EFFECTIVE RESISTIVITY OF A TRENCH LINE WITH A CONFORMAL BARRIER

1. Statement

A straight trench has a rectangular cross-section of width w and height h. A barrier of uniform thickness t covers both side walls and the bottom; the top is bare. A metal core of uniform resistivity ρ fills the rest. Current flows along the trench, and the barrier does not conduct. The effective resistivity ρ_eff refers the resistance R of a length L to the full trench area: R = ρ_eff L/(wh). Then

ρ_eff = ρF, F = wh/[(w − 2t)(h − t)], 0 ≤ t < min(w/2, h).

The factor F is the product of a side-wall factor S = w/(w − 2t) and a bottom factor B = h/(h − t). It diverges as w falls to 2t at fixed h > t, and as h falls to t at fixed w > 2t.

Throughout, ρ is held fixed when w, h or t changes, so F describes lost area alone.

2. Dimensional analysis

The five quantities ρ_eff, ρ, w, h and t contain two independent dimensions, resistivity and length. They form three dimensionless groups: ρ_eff/ρ, t/w and t/h. Hence

F = 1/[(1 − 2t/w)(1 − t/h)].

Scaling w, h and t together leaves F unchanged. Scaling w and h by s at fixed t has the same effect on F as replacing t by t/s in the original trench.

3. Regimes and leading corrections

Thin barrier, t → 0 at fixed w and h:
F = 1 + t(2/w + 1/h) + t²[4/w² + 2/(wh) + 1/h²] + …
The first coefficient is the coated perimeter 2h + w divided by the trench area wh.

Thick barrier, h > w/2. The side walls close first. With the remaining gap g = w − 2t → 0 at fixed w and h:
F = [2wh/((2h − w)g)] [1 − g/(2h − w) + …].

Thick barrier, h < w/2. The bottom layer reaches the top first. With the remaining core height d = h − t → 0:
F = [wh/((w − 2h)d)] [1 − 2d/(w − 2h) + …].

Thick barrier, h = w/2. Both core dimensions vanish together, and F = 1/(1 − t/h)², a double pole.

Width, at fixed h and t:
wide trench: F = B(1 + 2t/w + …);
w → 2t: F = B[2t/(w − 2t) + 1].

Height, at fixed w and t:
tall trench: F = S(1 + t/h + …);
h → t: F = S[t/(h − t) + 1].

4. Crossovers

Width: S = 2 at w = 4t, where the divergent term 2t/(w − 2t) equals the constant 1.

Height: B = 2 at h = 2t, by the same criterion.

Thickness: F = 2, with equal barrier and core areas, at
t₂ = [w + 2h − √(w² + 4h²)]/4.

Side walls against bottom: S = B at h = w/2. For h > w/2 the side-wall factor is the larger.

Uniform shrinkage of w and h at fixed t: F = 2 at the scale s₂ = t/t₂.

Single against double pole, for h > w/2: the two terms of the denominator (2h − w)g + g² are equal at g = 2h − w. Below this gap F follows 1/g to leading order; above it, the leading form is 2wh/g².

5. A barrier that conducts

Let the barrier have resistivity ρ_b, and put q = ρ/ρ_b with 0 < q < 1. The factor becomes

F_q = F/[1 + q(F − 1)].

For q(F − 1) ≪ 1, F_q = F[1 − q(F − 1) + …]. Near closure, F_q = (1/q)[1 − (1 − q)/(qF) + …], so the divergence is replaced by the finite limit ρ_eff = ρ_b. Core and barrier carry equal currents at F = 1 + 1/q.

6. Numbers for a copper line

Take a Cu core in a trench with w = 100 nm and h = 200 nm, lined with Ta and TaN of combined thickness t = 5 nm. The ratio F needs no value of ρ.

Non-conducting barrier:
S = 1.111
B = 1.026
F = 1.1396
core share of the trench area, 1/F = 0.8775

The thin-barrier series gives 1.1250 through first order and 1.1381 through second order.

The full factor F is compared with the second-order thin-barrier series and the leading term near side-wall closure as t varies, for a non-conducting barrier at fixed w = 100 nm and h = 200 nm. The series follows F for thin barriers and falls increasingly below it as t grows. The closure term starts above F and merges with it on the logarithmic scale as the side walls close.

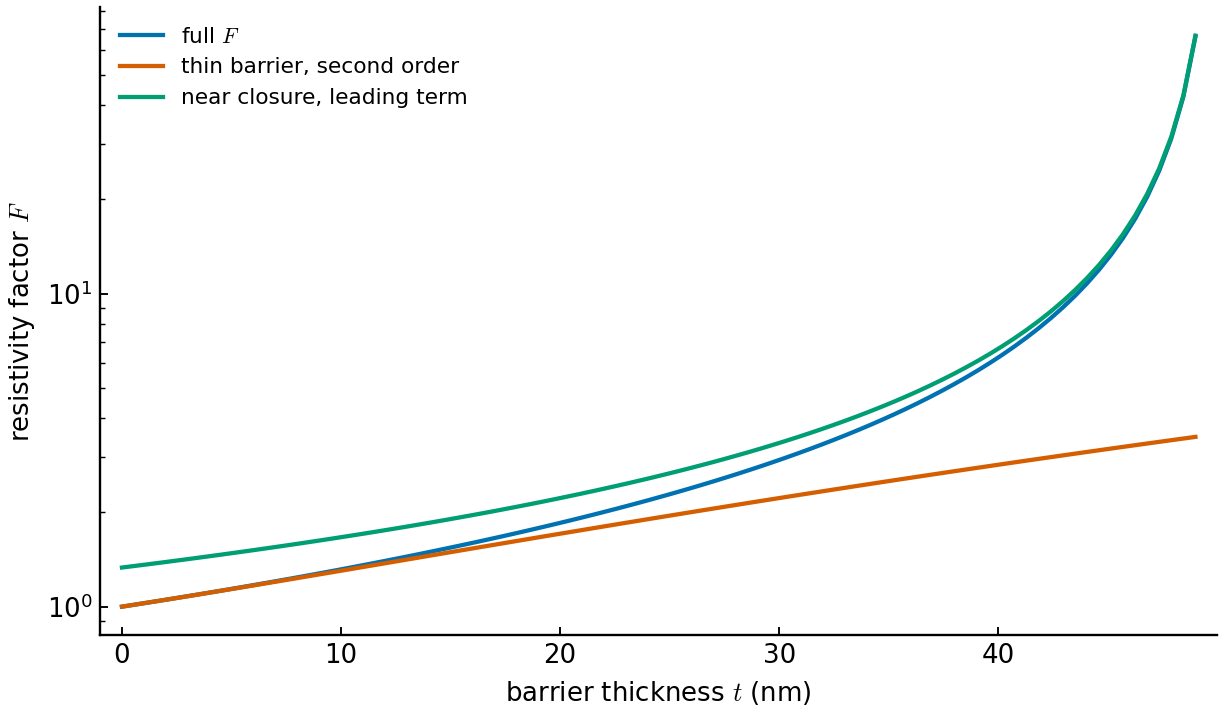

Crossovers, each with the other dimensions held at the values above:
S = 2 at w = 20 nm
B = 2 at h = 10 nm
F = 2 at t₂ = 21.9 nm
side walls close at t = 50 nm

The gap for the change of pole, 2h − w = 300 nm, exceeds w. Since g ≤ w, this trench stays on the single-pole side for every t.

Shrinkage at fixed t:
w = 50 nm, h = 100 nm: F = 1.316
w = 25 nm, h = 50 nm: F = 1.852
F = 2 at s₂ = 0.228, where w = 22.8 nm and h = 45.6 nm.

The resistance per length varies locally as s⁻ᵖ, with p = 2.137 at s = 1. Without a barrier, p = 2.

Conducting barrier: for an assumed ratio ρ_b/ρ = 100, with both layers represented by one resistivity, F_q = 1.1380. The barrier then carries a fraction 0.00139 of the current. Equal currents require t = 49.3 nm, which leaves a gap of 1.31 nm. These conducting-barrier values belong to the model with the assumed ratio.

7. Proofs

Main result. The core has width w − 2t, because two side layers are removed, and height h − t, because one bottom layer is removed. A uniform field along the line gives a uniform core current density, with no current through the side walls. Thus R = ρL/[(w − 2t)(h − t)]. Equating this to ρ_eff L/(wh) gives F.

Thin barrier. Put u = 2t/w and v = t/h, both below 1. Then F = (1 + u + u² + …)(1 + v + v² + …). The first-order part is u + v, and the second-order part is u² + uv + v². All omitted terms are positive for t > 0, so each truncation lies below F.

Closure. Substituting t = (w − g)/2 gives
F = 2wh/{g[(2h − w) + g]}.
Expanding 1/[(2h − w) + g] for g < 2h − w gives the side-wall result; taking g as the larger term gives the leading form 2wh/g². Substituting t = h − d gives
F = wh/{d[(w − 2h) + 2d]},
and expansion in d gives the bottom result. For w = 2h, the core area is 2(h − t)² and the trench area is 2h², which gives the double pole.

Width and height. The identities S = 1 + 2t/(w − 2t) and B = 1 + t/(h − t) give the forms near closure and the crossovers at w = 4t and h = 2t. Expanding S in t/w and B in t/h gives the wide and tall limits.

Thickness at F = 2. The condition (w − 2t)(h − t) = wh/2 is the quadratic
2t² − (w + 2h)t + wh/2 = 0.
Its discriminant is (w + 2h)² − 4wh = w² + 4h². On 0 ≤ t < min(w/2, h), F rises continuously from 1 without bound, so one root lies in this range. It is the smaller root, since the larger exceeds (w + 2h)/4, which is at least min(w/2, h).

Shrinkage. The scaled line has R/L = ρ/[(sw − 2t)(sh − t)]. Logarithmic differentiation gives
p = −d ln(R/L)/d ln s = 2 + 2t/(sw − 2t) + t/(sh − t).
Both added terms are positive for t > 0 and grow as s falls towards closure.

Conducting barrier. Core and barrier share the same longitudinal field, so their conductances add. With core area fraction φ = 1/F,
1/F_q = φ + q(1 − φ).
This rearranges to the stated F_q. Expansion in q(F − 1) and in φ gives its two limits. Equal currents mean φ = q(1 − φ), hence F = 1 + 1/q. The corresponding thickness is the smaller root of
2t² − (w + 2h)t + wh/(1 + q) = 0.